# Void area fraction from gas trapped at a bonded wafer interface

## Statement

Two bonded wafers hold $n$ gas molecules per unit area of interface. All of this gas sits in isolated circular voids, each opened by bending of the wafers. With zero pressure outside the pair, a void holding $N$ molecules has in equilibrium the radius $a$ given by

$$NkT=\tfrac{2}{3}\pi a^2W ,$$

and the voids together cover the fraction

$$\varphi=\frac{3nkT}{2W}$$

of the interface. Neither the stiffness and thickness of the wafers nor the way the gas is shared among the voids enters $\varphi$.

**Conventions and premises**

- $W$ is the reversible work per unit area of interface needed to separate the bonded wafers. It counts both new surfaces together and is the same everywhere.
- The rim of a void can move outward and inward, so that the bond opens and closes at the same $W$. The void stays circular, and equilibrium means equilibrium with respect to its radius.
- Each wafer is a thin plate in linear bending, clamped at the rim of the void: deflection and slope vanish there. Stretching of the mid-plane is left out of the model.
- The gas is ideal, has the fixed temperature $T$ and neither leaves the voids nor dissolves.
- $p$ is the absolute gas pressure in a void and $p_0$ the pressure outside the pair. $p_0=0$ unless stated otherwise.

The proof runs through Problems 1 to 4. Problem 5 shows what an outside pressure changes, and Problem 6 applies the results to a plasma-activated silicon pair.

## Problem 1: Opening volume of a void

A silicon wafer of (001) orientation and thickness $h$ lies over a circular void of radius $a$ and carries the uniform pressure $p$. Find its deflection from the cubic elastic constants $C_{11}$, $C_{12}$, $C_{44}$. Then find the volume $V$ of a void between two such wafers of different thickness.

**Solution.** Let $x$ and $y$ run along the cube axes in the wafer plane. In a thin plate the normal stress across the thickness is zero, which gives $\varepsilon_{zz}=-(C_{12}/C_{11})(\varepsilon_{xx}+\varepsilon_{yy})$. Inserting this into the cubic stress-strain law leaves the in-plane moduli

$$Q_{11}=C_{11}-\frac{C_{12}^2}{C_{11}},\qquad Q_{12}=C_{12}-\frac{C_{12}^2}{C_{11}},\qquad Q_{66}=C_{44}.$$

The bending rigidities are $D_{ij}=Q_{ij}h^3/12$, and the deflection $w$ obeys

$$D_{11}\left(\frac{\partial^4w}{\partial x^4}+\frac{\partial^4w}{\partial y^4}\right)+2(D_{12}+2D_{66})\frac{\partial^4w}{\partial x^2\partial y^2}=p .$$

Try $w=w_0(1-r^2/a^2)^2$ with $r^2=x^2+y^2$. Both $w$ and its slope vanish at $r=a$, as clamping demands. The fourth derivatives are constants:

$$\frac{\partial^4w}{\partial x^4}=\frac{\partial^4w}{\partial y^4}=\frac{24w_0}{a^4},\qquad \frac{\partial^4w}{\partial x^2\partial y^2}=\frac{8w_0}{a^4}.$$

The plate equation is therefore satisfied at every point if

$$w_0=\frac{pa^4}{64D},\qquad D=\frac{3D_{11}+D_{12}+2D_{66}}{4}.$$

The bending energy is positive for every nonzero clamped deflection, so this solution is unique. For an isotropic plate $D_{66}=(D_{11}-D_{12})/2$, and $D$ reduces to $D_{11}$.

One wafer contributes the volume

$$\int_0^a 2\pi r\,w\,dr=\frac{\pi a^2w_0}{3}=\frac{\pi p a^6}{3\cdot 64\,D}.$$

Both wafers carry the same pressure, and their deflections point away from each other. The volumes add:

$$V=Cpa^6,\qquad C=\frac{\pi}{3\cdot 64}\left(\frac1{D_1}+\frac1{D_2}\right).$$

All information on stiffness and thickness is now in the single compliance factor $C$. The deflection has the same form for every direction of the cube axes in the plane, so a twist between the two wafers leaves $C$ unchanged.

## Problem 2: Balance between bending and bond energy

Find the elastic energy of the void at given volume. Derive the relation between $pV$, $W$ and $a$ that holds when the rim is in equilibrium.

**Solution.** In linear elasticity the stored energy is half the product of load and displacement, here $U=pV/2$. With $p=V/(Ca^6)$ from Problem 1,

$$U(a,V)=\frac{V^2}{2Ca^6}.$$

Let the radius grow at fixed $V$. The gas then does no work, and the bond can draw on the elastic energy alone. The energy released per unit of newly opened area is

$$G=-\frac{1}{2\pi a}\left(\frac{\partial U}{\partial a}\right)_V=\frac{3V^2}{2\pi Ca^8}.$$

Equilibrium of the rim requires $G=W$, hence $V^2/(Ca^6)=\tfrac23\pi a^2W$. The left side equals $pV$, so

$$pV=\tfrac23\,\pi a^2W .$$

The compliance has dropped out. The reason lies in the exponent: at fixed volume $U$ varies as $A^{-3}$ with the void area $A=\pi a^2$, so that $G=3U/A$ for every value of $C$. The condition $G=W$ then fixes the elastic energy at $U=WA/3$, and $pV=2U$ gives the result.

The compliance does fix how the product is divided between pressure and volume. Combining $pV=\tfrac23\pi a^2W$ with $V=Cpa^6$ gives

$$p=\frac1{a^2}\sqrt{\frac{2\pi W}{3C}},\qquad V=a^4\sqrt{\frac{2\pi CW}{3}} .$$

At equal radius a stiffer pair has a higher pressure and a smaller volume, in inverse proportion.

## Problem 3: Radius at a fixed amount of gas

A void holds $N$ molecules at temperature $T$. Show that its free energy has one minimum with respect to radius, and find the void area there.

**Solution.** At fixed $N$ and $T$ the free energy of an ideal gas is $-NkT\ln V$ plus a constant. Here and below, the volume in a logarithm is measured in a fixed unit, which changes the constant alone. Adding the elastic energy and the cost of the opened bond gives

$$F(a,V)=\frac{V^2}{2Ca^6}+\pi a^2W-NkT\ln V+\text{const}.$$

At fixed $a$ this is a convex function of $V$, with its minimum where $V/(Ca^6)=NkT/V$. This is the mechanical balance: the plate pressure on the left equals the gas pressure on the right. It gives $V^2=Ca^6NkT$. The elastic term becomes $NkT/2$ for every radius, and what remains is

$$F(a)=\pi a^2W-3NkT\ln a-\tfrac12NkT\ln C+\text{const}.$$

The compliance appears in a term that does not contain $a$. It shifts the free energy without shifting the minimum. The derivatives are

$$F'(a)=2\pi aW-\frac{3NkT}{a},\qquad F''(a)=2\pi W+\frac{3NkT}{a^2}>0 .$$

$F$ is convex in $a$, so the zero of $F'$ is the one minimum. There

$$A=\pi a^2=\frac{3NkT}{2W}.$$

This agrees with Problem 2 when $pV=NkT$ is inserted. A smaller void has $F'<0$ and grows; a larger one has $F'>0$ and closes at its rim.

## Problem 4: From one void to the interface

An interface of area $S$ contains voids that hold $N_1,N_2,\dots$ molecules. The voids do not overlap, and the bending around one does not reach another. Find the void area fraction, and the amount of gas that keeps it below a chosen limit.

**Solution.** Each void obeys the result of Problem 3 with its own $N_i$. The area is linear in $N_i$, so the sum depends on the total amount of gas alone:

$$\varphi=\frac1S\sum_iA_i=\frac{3kT}{2W}\,\frac{\sum_iN_i}{S}=\frac{3nkT}{2W}.$$

Many small voids and a few large ones with the same total gas cover the same area. This also holds if the wafer thickness differs from void to void, since no $C_i$ enters any term of the sum.

Solving for the gas gives the budget

$$n_{\max}=\frac{2W\varphi_{\max}}{3kT}$$

for a permitted fraction $\varphi_{\max}$. At fixed temperature the budget grows in proportion to the bond energy, and a change of wafer thickness leaves it unchanged.

## Problem 5: Outside pressure brings the stiffness back

The pair is now surrounded by gas at pressure $p_0>0$. Find the area of a void with $N$ molecules.

**Solution.** Opening the volume $V$ against the outside costs the work $p_0V$, which is added to $F(a,V)$. The two conditions for a stationary point become

$$\frac{V}{Ca^6}+p_0=\frac{NkT}{V},\qquad \frac{3V^2}{Ca^7}=2\pi aW .$$

The second is the rim balance of Problem 2, with the plates now loaded by $p-p_0$. It gives

$$V=\beta A^2,\qquad \beta=\sqrt{\frac{2CW}{3\pi^3}} .$$

Multiplying the first condition by $V$ and inserting this yields

$$NkT=\tfrac23WA+p_0\beta A^2 .$$

The right side rises steadily with $A$ from zero, so there is one positive solution:

$$A=\frac{3NkT}{2W}\cdot\frac{2}{1+\sqrt{1+s}},\qquad s=\frac{9p_0\beta NkT}{W^2}.$$

It is a minimum. After $V$ has been adjusted at each radius, $F'(a)=2\pi aW-3V^2/(Ca^7)$. For $a\to0$ the volume follows $V^2\to Ca^6NkT$, and $F'$ tends to $-\infty$. For large $a$ the volume stays below $NkT/p_0$, and $F'$ is positive. The single zero between them is therefore a minimum.

Three consequences follow:

- For $p_0=0$ the second factor equals 1 and the law of Problem 3 returns.
- For $p_0>0$ the area is smaller, and it depends on the stiffness through $\beta\propto\sqrt C$. A more compliant pair opens a larger volume against the outside pressure and has the smaller void area.
- $s$ contains $N$, so the area is no longer linear in the gas content. The covered fraction then depends on how the gas is divided among the voids.

Independence of stiffness thus requires $s\ll1$, which an anneal in vacuum provides.

## Problem 6: Plasma-activated silicon pair

A plasma-activated silicon pair has $W=$ 2 J/m² at 250 °C. Water trapped at the interface oxidises silicon,

$$\mathrm{Si}+2\,\mathrm{H_2O}\rightarrow\mathrm{SiO_2}+2\,\mathrm{H_2}.$$

The model assumes 10¹⁵ water molecules per cm², all of which react, and hydrogen that all collects in equal voids. The assumed void density is 0.01 per cm². Find the void area fraction in vacuum. Then compare two pairs: pair I has two wafers of assumed thickness 0.775 mm, and in pair II one of them is replaced by a wafer of assumed thickness 0.4 mm. Repeat the comparison at an assumed outside pressure of 100 kPa.

**Solution.**

*Gas content.* The reaction releases one hydrogen molecule per water molecule, so $n$ equals the assumed water density.

*Area fraction in vacuum.* Since 0 °C is 273.15 K, the temperature is $T=$ 523.15 K, and

$$\varphi=\frac{3nkT}{2W}$$

gives 5.42 %. No wafer thickness was needed. To keep the fraction at 1 %, the trapped hydrogen must not exceed 1.85 × 10¹⁴ molecules per cm².

*Single void.* Dividing $n$ by the void density gives $N=$ 1.00 × 10¹⁷ molecules per void. The void radius is $a=$ 13.1 mm in both pairs.

*Stiffness.* The elastic constants of silicon are $C_{11}=$ 165.64 GPa, $C_{12}=$ 63.94 GPa and $C_{44}=$ 79.51 GPa (compiled values, Oses 2018, temperature not stated); the model uses them unchanged at the bonding temperature. Problem 1 gives $D=$ 6.02 N m for the thicker wafer and 0.828 N m for the thinner one. Pressure, volume and deflection then follow from Problems 1 and 2, and the last row from Problem 5.

| Quantity | Pair I | Pair II |
|---|---|---|
| Void area fraction in vacuum (%) | 5.42 | 5.42 |
| Gas pressure in vacuum (kPa) | 161 | 79.2 |
| Void volume in vacuum (mm³) | 4.49 | 9.12 |
| Largest deflection of one wafer in vacuum (µm) | 12.4 | 44.4 |
| Void area fraction at the outside pressure (%) | 3.78 | 3.13 |

*Reading the table.* In vacuum the two pairs differ in pressure and volume, while the product $pV=NkT$ and the covered area are the same. At the assumed outside pressure the parameter $s$ is 2.48 for pair I and 5.05 for pair II. Both fractions fall below the vacuum value, and the more compliant pair II has the smaller one.

The void area fraction $\varphi$ is plotted against the outside pressure $p_0$ for both pairs, with $W=$ 2 J/m², a temperature of 250 °C, $n=$ 10¹⁵ per cm² and a void density of 0.01 per cm² held fixed. The two curves start from the same vacuum value and separate as $p_0$ rises, with pair II falling faster.

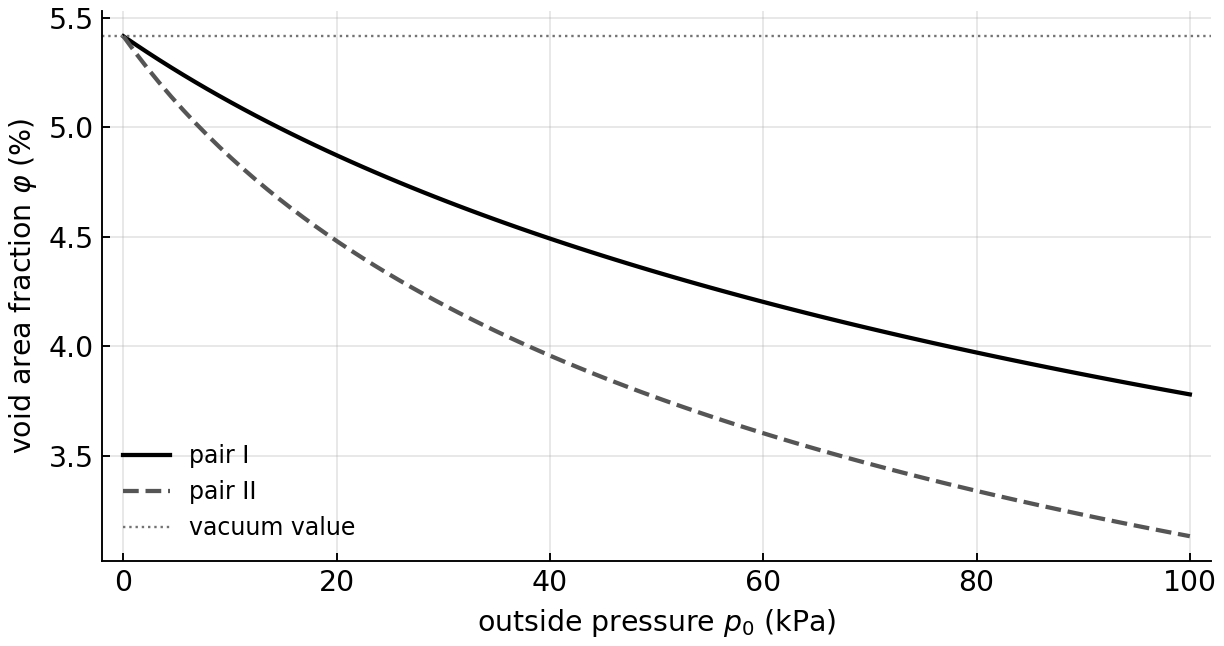

*Check of the premises.* In vacuum the void radius exceeds ten times the thickness of each wafer, and the largest deflection stays below one fifth of the thickness of the wafer concerned. The voids cover less than one tenth of the interface. The numbers thus lie where the void is wide compared with the plate and the deflection small compared with it, as thin plates in linear bending require.